# The ballistic limit of a diffuse-walled wire: a wrong path length and its repair

In a wire much narrower than the bulk mean free path, the conductivity is set by the distance that electrons travel from the walls. **The attempt in Section 2 uses the wrong distance, the full chord from wall to wall, and its answer is wrong.**

## 1. Model and geometry

The wire is straight, infinitely long and parallel to the $z$ axis. Its cross-section is convex, with area $A$ and perimeter $P$. A uniform static field $E$ along $z$ drives a current, which is calculated to first order in $E$.

The carriers form a semiclassical, degenerate electron gas with a parabolic band and a spherical Fermi surface. They have charge $q=-e$, mass $m$, density $n$ and Fermi speed $v$. The density of states per unit volume at the Fermi level, both spins included, is $N_F=3n/(mv^2)$. Bulk collisions restore equilibrium with a single relaxation time $\tau$, so the bulk mean free path is $\lambda=v\tau$ and the bulk conductivity is

$$
\sigma_0=\frac1{\rho_0}=\frac{ne^2\lambda}{mv}. \tag{1}
$$

The walls are fully diffuse: they re-emit each arriving electron with no memory of its direction.

The direction of motion $\hat{\mathbf v}$ has polar angle $\theta$, measured from the wire axis, and azimuth $\phi$, with $d\Omega=\sin\theta\,d\theta\,d\phi$. An electron that moves a distance $\Lambda$ along $\hat{\mathbf v}$ gains the energy $qE\Lambda\cos\theta$. We therefore define an effective path $\Lambda(\mathbf r,\hat{\mathbf v})$ at each point $\mathbf r$ of the section by writing the departure from the Fermi function $f_0(\varepsilon)$ as

$$
\delta f=qE\,\Lambda\cos\theta\left(-\frac{\partial f_0}{\partial\varepsilon}\right). \tag{2}
$$

The local current density is $j=e^2EvN_F\int(d\Omega/4\pi)\,\Lambda\cos^2\theta$. The conductivity $\sigma$ of the wire is the average of $j/E$ over the section, and with Eq. (1) it becomes

$$
\frac{\sigma}{\sigma_0}=\frac{3}{4\pi A\lambda}\int dA\int d\Omega\,\Lambda\cos^2\theta . \tag{3}
$$

Since $\int d\Omega\cos^2\theta=4\pi/3$, the bulk value $\Lambda=\lambda$ returns $\sigma=\sigma_0$.

### Two lengths

Let $x(\mathbf r,\phi)$ be the distance in the plane of the section from $\mathbf r$ back to the wall, measured against the projected direction of motion. The full chord through $\mathbf r$ adds the distance to the wall ahead:

$$
c(\mathbf r,\phi)=x(\mathbf r,\phi)+x(\mathbf r,\phi+\pi). \tag{4}
$$

The corresponding lengths along the three-dimensional trajectory are $x/\sin\theta$ and $c/\sin\theta$.

In polar coordinates centred on $\mathbf r$, a second point $\mathbf r'$ at distance $u=|\mathbf r-\mathbf r'|$ has the area element $dA'=u\,du\,d\phi$. Convexity makes the range $0<u<x$ cover the section once, so $\int d\phi\,x=\int d\phi\int_0^x du=\int dA'/u$. A further integration over $\mathbf r$ defines

$$
J=\int dA\int_0^{2\pi}d\phi\,x=\iint\frac{dA\,dA'}{|\mathbf r-\mathbf r'|}. \tag{5}
$$

At fixed $\phi$ the section can also be cut into strips parallel to the projected motion, with transverse offset $b$, width $db$ and length $c(b,\phi)$. Along a strip $x$ runs from $0$ to $c$, and $dA=db\,dx$. Hence

$$
A=\int db\,c,\qquad J=\frac12\int_0^{2\pi}d\phi\int db\,c^2 . \tag{6}
$$

### The circle and the square

For a circle of diameter $D$, $c^2=D^2-4b^2$ at each azimuth, and

$$
J_{\rm circle}=\pi\int_{-D/2}^{D/2}(D^2-4b^2)\,db=\frac{2\pi D^3}{3}. \tag{7}
$$

For a square of side $a$, pairs of points separated by the vector $(\xi_1,\xi_2)$ occur with weight $(a-|\xi_1|)(a-|\xi_2|)$. The eight symmetry-related sectors of the separation vector contribute equally, so for a function $F$ of the distance

$$
\iint dA\,dA'\,F(u)=8\int_0^{\pi/4}d\phi\int_0^{a/\cos\phi}u\,du\,(a-u\cos\phi)(a-u\sin\phi)F(u). \tag{8}
$$

With $F=1/u$ the radial integrand is a polynomial, and

$$
\begin{aligned}
J_{\rm square}&=8a^3\int_0^{\pi/4}\left(\frac1{2\cos\phi}-\frac{\sin\phi}{6\cos^2\phi}\right)d\phi\\
&=\left[4\ln(1+\sqrt2)-\frac43(\sqrt2-1)\right]a^3 .
\end{aligned} \tag{9}
$$

## 2. The attempt (wrong)

**The equations labelled W are wrong.**

The argument runs as follows. When the section is much smaller than $\lambda$, an electron flies from one wall to another without a bulk collision. The free path of an electron passing through $\mathbf r$ is then the length of that flight, and this length is taken as the effective path:

$$
\Lambda=\frac{c(\mathbf r,\phi)}{\sin\theta}. \tag{W1}
$$

In Eq. (3) the factor $1/\sin\theta$ cancels the $\sin\theta$ of the solid angle. The remaining polar integral is $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$, which leaves

$$
\frac{\sigma_{\rm w}}{\sigma_0}=\frac{3}{8A\lambda}\int dA\int_0^{2\pi}d\phi\,c=\frac{3\pi}{4}\,\frac{\bar c}{\lambda}. \tag{W2}
$$

The subscript w marks the wrong result, and $\bar c$ is the full chord averaged over interior points and azimuths. Each of the two terms in Eq. (4) integrates to $J$, so

$$
\bar c=\frac1{2\pi A}\int dA\int_0^{2\pi}d\phi\,c=\frac{J}{\pi A}. \tag{10}
$$

This mean chord is $8D/(3\pi)$ for the circle and 0.9464 $a$ for the square. The attempt ends with

$$
\frac{\sigma_{\rm w}}{\sigma_0}=\frac{3}{4}\,\frac{J}{A\lambda}=
\begin{cases}
\left[3\ln(1+\sqrt2)-(\sqrt2-1)\right]a/\lambda, & \text{square},\\[4pt]
2D/\lambda, & \text{circle}.
\end{cases} \tag{W3}
$$

The wrong coefficient for the square is 2.230.

## 3. The symptom: the forces do not balance

Equation (W3) is dimensionless, vanishes with the width of the wire, and makes $\sigma_{\rm w}$ independent of the bulk collision time. None of these properties tests its numerical coefficient. Conservation of momentum supplies a test of the distribution that produced it.

Per unit length of wire, the field exerts the force $nqEA$ on the electrons. In a steady state, bulk collisions and the walls together must remove axial momentum at this rate.

The mean momentum density is $m\sigma E/q$, and bulk collisions destroy it at the rate $1/\tau$. Per unit length they remove $m\sigma EA/(q\tau)$, which by Eq. (1) is the fraction $\sigma/\sigma_0$ of the applied force.

The walls receive the net outward flux of axial momentum. An electron carries the momentum $mv\cos\theta$ and approaches a wall with outward normal $\hat{\mathbf n}$ at the speed $v\,\hat{\mathbf v}\cdot\hat{\mathbf n}$. We integrate the product over $\delta f$ and around the perimeter, use $mv^2N_F=3n$, and divide by $nqEA$. The fraction taken by the walls is

$$
w=\frac{3}{4\pi A}\oint dl\int d\Omega\,(\hat{\mathbf v}\cdot\hat{\mathbf n})\,\Lambda\cos^2\theta .
$$

A strip of width $db$ meets the wall twice, and at both ends $|\hat{\mathbf v}\cdot\hat{\mathbf n}|\,dl=\sin\theta\,db$. The sign of $\hat{\mathbf v}\cdot\hat{\mathbf n}$ is negative at $x=0$, where electrons leave the wall, and positive at $x=c$, where they arrive. Therefore

$$
w=\frac{3}{4\pi A}\int d\Omega\,\cos^2\theta\,\sin\theta\int db\,\bigl[\Lambda(x=c)-\Lambda(x=0)\bigr], \tag{11}
$$

and the steady state requires

$$
\frac{\sigma}{\sigma_0}+w=1. \tag{12}
$$

In the attempt, $\Lambda$ has the same value at both ends of each strip, so Eq. (11) gives $w=0$. The left side of Eq. (12) is then $\sigma_{\rm w}/\sigma_0$, which tends to zero as $\lambda\to\infty$, while the right side remains 1.

This is the symptom. The attempt attributes the resistance to the walls, yet its distribution gives the walls no momentum. With nothing to balance the field, that distribution cannot be stationary.

## 4. The faulty line

The fault is in (W1), and the integrations that lead from it to (W3) add no further error. The energy in Eq. (2) is the energy that an electron has already gained when it passes through $\mathbf r$. That gain comes from the path behind it, of length $x/\sin\theta$. Equation (W1) also credits it with the work that the field has yet to do between $\mathbf r$ and the wall ahead.

The same line violates the boundary condition. A diffuse wall emits a $\delta f$ that is independent of direction, with a value fixed by the absence of a net particle flux into the wall. The arriving $\delta f$ is odd in $\cos\theta$ and carries no such flux. The emitted value is therefore zero:

$$
\Lambda(x=0)=0. \tag{13}
$$

In (W1), electrons leave the wall already carrying the drift that they should have at the end of their flight.

The size of the fault follows from a single strip. The distance from the wall grows linearly along it, and

$$
\int_0^c x\,dx=\frac{c^2}{2},\qquad\text{whereas}\qquad\int_0^c c\,dx=c^2 . \tag{14}
$$

The attempt doubles the contribution of each strip in each direction. It thus doubles the result for any convex section, and a comparison of one shape with another cannot reveal the error.

The same reasoning would spoil the bulk conductivity. Bulk flight lengths $\ell$ have the distribution $e^{-\ell/\lambda}/\lambda$. The chance of finding an electron in a given flight is proportional to its length, so the flight in progress at a given instant has the mean length

$$
\frac{\int_0^\infty \ell^2e^{-\ell/\lambda}\,d\ell}{\int_0^\infty \ell\,e^{-\ell/\lambda}\,d\ell}=2\lambda .
$$

On average half of it, $\lambda$, lies behind the electron. Inserting the whole flight in Eq. (3) would give $\sigma=2\sigma_0$, in contradiction with Eq. (1).

### A different mean chord does not repair it

Chords can also be averaged with each flight counted once, instead of each interior point. The rate of flights along a strip is proportional to $\sin\theta\,d\Omega\,db$. By Cauchy's formula, the projected width $\int db$ of a convex section integrates over $\phi$ to $2P$. The mean flight length is then

$$
\bar L=\frac{\int d\Omega\,\sin\theta\int db\,(c/\sin\theta)}{\int d\Omega\,\sin\theta\int db}=\frac{4\pi A}{(\pi/2)\,2P}=\frac{4A}{P}. \tag{15}
$$

Setting $\Lambda=\bar L$ in Eq. (3) gives a second wrong formula,

$$
\frac{\sigma_{\rm w}'}{\sigma_0}=\frac{4A}{P\lambda}, \tag{W4}
$$

which is $D/\lambda$ for the circle and $a/\lambda$ for the square. This $\Lambda$ is again constant along each strip, so it again gives $w=0$ and violates Eq. (13). It also uses the first moment of the chords, whereas Eq. (14) calls for the second.

## 5. The mended derivation

The linearised Boltzmann equation in the relaxation-time approximation is

$$
v\,\hat{\mathbf v}\cdot\nabla\delta f+qEv\cos\theta\,\frac{\partial f_0}{\partial\varepsilon}=-\frac{\delta f}{\tau}.
$$

Nothing depends on $z$, so along a strip $\hat{\mathbf v}\cdot\nabla=\sin\theta\,\partial/\partial x$. Substitution of Eq. (2) gives

$$
\sin\theta\,\frac{\partial\Lambda}{\partial x}+\frac{\Lambda}{\lambda}=1. \tag{16}
$$

The solution that obeys Eq. (13) is

$$
\Lambda=\lambda\left(1-e^{-x/(\lambda\sin\theta)}\right)=\int_0^x\frac{du}{\sin\theta}\,e^{-u/(\lambda\sin\theta)} . \tag{17}
$$

For $\lambda\to\infty$ at fixed direction it tends to $x/\sin\theta$, the distance back to the wall.

This solution passes the test that the attempt failed. Integration of Eq. (16) along a strip gives

$$
\sin\theta\,\bigl[\Lambda(c)-\Lambda(0)\bigr]+\frac1\lambda\int_0^c\Lambda\,dx=c .
$$

Multiply by $3\cos^2\theta/(4\pi A)$ and integrate over $b$ and $\Omega$. The first term becomes $w$, the second becomes $\sigma/\sigma_0$, and the right side becomes 1 by Eq. (6). Equation (12) thus holds at any $\lambda$.

To obtain the conductivity, insert the integral form of Eq. (17) in Eq. (3) and use $du\,d\phi=dA'/u$:

$$
\frac{\sigma}{\sigma_0}=\frac{3}{4\pi A\lambda}\iint dA\,dA'\,\frac{G(u/\lambda)}{u},\qquad
G(y)=\int_0^\pi\cos^2\theta\,e^{-y/\sin\theta}\,d\theta . \tag{18}
$$

When all dimensions of the section are far below $\lambda$, the argument of $G$ is small for each pair of points. Replacing $G$ by $G(0)=\pi/2$ gives the **ballistic-width limit**

$$
\boxed{\;\frac{\sigma_{\rm b}}{\sigma_0}=\frac{3}{8A\lambda}\iint\frac{dA\,dA'}{|\mathbf r-\mathbf r'|}=\frac{3}{8}\,\frac{J}{A\lambda}\;} \tag{19}
$$

With Eqs. (7) and (9),

$$
\frac{\sigma_{\rm b}}{\sigma_0}=
\begin{cases}
C\,a/\lambda, & \text{square},\\[2pt]
D/\lambda, & \text{circle},
\end{cases}
\qquad
C=\frac32\ln(1+\sqrt2)-\frac{\sqrt2-1}{2}. \tag{20}
$$

The coefficient of the square is $C$ = 1.115. Equation (W3) is twice Eq. (19). Equation (W4) agrees with Eq. (20) for the circle but not for the square, so a check against the circle alone would let that error pass.

### A bound on the remainder

Electrons moving nearly along the axis have $x/\sin\theta>\lambda$ even in a very narrow wire, so the replacement of $G$ by $G(0)$ needs a bound. With $t=\sin\theta$,

$$
\frac\pi2-G(y)=2\int_0^1\sqrt{1-t^2}\,\left(1-e^{-y/t}\right)dt .
$$

The integrand is non-negative and does not exceed the smaller of $1$ and $y/t$. Splitting the range at $t=y$ gives, for $0<y\le1$,

$$
0\le\frac\pi2-G(y)\le2y\,(1-\ln y). \tag{21}
$$

Suppose that no two points of the section are farther apart than $\lambda$, and define their geometric mean distance $u_g$ by $\ln(u_g/\lambda)=A^{-2}\iint dA\,dA'\ln(u/\lambda)$. By Eqs. (18) and (21), $\sigma/\sigma_0$ falls short of $\sigma_{\rm b}/\sigma_0$ by at most $\frac{3}{2\pi}\,(A/\lambda^2)\,[1+\ln(\lambda/u_g)]$. Division by Eq. (19) gives

$$
1-\Delta\le\frac{\sigma}{\sigma_{\rm b}}\le1,\qquad
\Delta=\frac{4A^2}{\pi J\lambda}\left(1+\ln\frac{\lambda}{u_g}\right). \tag{22}
$$

At fixed shape, $A^2/J$ and $u_g$ are both proportional to the width. Hence $\Delta\to0$ as the ratio of width to $\lambda$ tends to zero, which proves the limit (19). Equation (22) also shows that $\sigma_{\rm b}$ is an upper bound on the conductivity, and (W3) exceeds that bound.

For the square, take $F=\ln(u/a)$ in Eq. (8), carry out the radial integral and substitute $\zeta=\tan\phi$:

$$
\ln\frac{u_g}{a}=8\int_0^1\left[\frac{2-\zeta}{24}\ln(1+\zeta^2)-\frac5{36}+\frac{7\zeta}{144}\right]d\zeta=\frac{\pi+\ln2}{3}-\frac{25}{12}. \tag{23}
$$

This gives $u_g$ = 0.447 $a$.

## 6. Size of the error in a square line of side 10 nm at 40 K

We represent a square tungsten line of side $a$ = 10 nm at $T$ = 40 K by the model of Section 1. The assumed parameters at this temperature are a bulk mean free path $\lambda$ = 1000 nm and a bulk resistivity $\rho_0$ = 0.8 Ω nm, and the carrier mass is assumed to be the free-electron mass. The results below belong to this model and are not properties of tungsten.

With $mv=\hbar k_F$ and $n=k_F^3/(3\pi^2)$, Eq. (1) becomes $\rho_0\lambda=3\pi^2\hbar/(e^2k_F^2)$. The assumed product $\rho_0\lambda$ = 800 Ω nm² therefore fixes the Fermi wave number, $k_F$ = 12.3 nm⁻¹, and the Fermi energy, $\varepsilon_F=\hbar^2k_F^2/(2m)$ = 5.79 eV. The ratios $k_Fa$ = 123, $k_BT/\varepsilon_F$ = 6.0 × 10⁻⁴ and $a/\lambda$ = 0.010 meet the premises of semiclassical motion, degeneracy and a narrow section.

The mean full chord of Eq. (10) is 9.46 nm, whereas the mean distance back to the wall, $J/(2\pi A)$, is 4.73 nm. The diagonal of the square is shorter than $\lambda$, so Eq. (22) applies, with $\Delta$ = 2.75 %. The table lists the conductivity ratio, the resistivity $\rho=1/\sigma$ and the resistance per unit length $\rho/a^2$.

| Calculation | $\sigma/\sigma_0$ | $\rho$ (Ω nm) | $\rho/a^2$ (Ω/µm) |
|---|---|---|---|
| Full chord through the point, Eq. (W3), **wrong** | 0.02230 | 35.88 | 358.8 |
| Mean flight length, Eq. (W4), **wrong** | 0.01000 | 80.00 | 800.0 |
| Ballistic-width limit, Eq. (20) | 0.01115 | 71.75 | 717.5 |
| Lower bound on $\sigma$, Eq. (22) | 0.01084 | 73.78 | 737.8 |

The solution of the model at the assumed $\lambda$ lies between the last two rows. The full-chord attempt overstates its conductivity by a factor between 2 and 2.06, and understates the resistance by at least 359 Ω/µm. In the force balance (12), the attempt accounts for 2.23 % of the applied force and leaves 97.8 % unopposed.

The mean-flight formula (W4) errs in the opposite direction, with a conductivity 10.3 % below the ballistic-width limit. It also lies below the lower bound, so the finite value of $\lambda$ does not account for the difference.

The bulk mean free path $\lambda$ is varied in the figure, which shows the four conductivities of the table divided by $\sigma_{\rm b}$ for the square of fixed side $a$ = 10 nm. The solution of the model lies between the lower bound $1-\Delta$ and 1, a range that closes as $\lambda$ grows. The wrong results do not approach it: (W3) stays at twice the limit, and (W4) stays at 0.897 of it, already below the lower bound at the assumed $\lambda$ = 1000 nm.

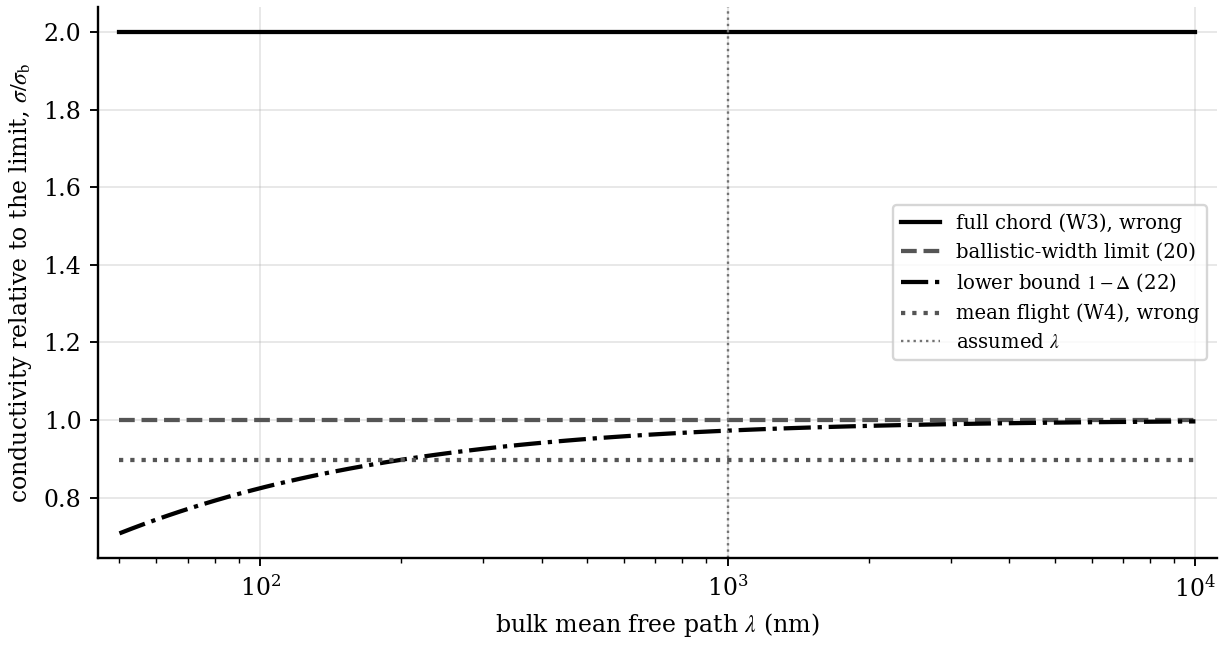

In the limit (20) the resistivity of the square line is

$$
\rho_{\rm b}=\frac{\rho_0\lambda}{C\,a}=\frac{mv}{C\,ne^2a},
$$

which contains no collision time. At a fixed Fermi surface, a longer $\lambda$ reduces $\Delta$ but leaves both $\rho_{\rm b}$ and the factor of 2 unchanged. If (W3) were used to infer $\rho_0\lambda$ from the resistivity 71.8 Ω nm of this model line, it would return 1600 Ω nm², twice the value that was put in.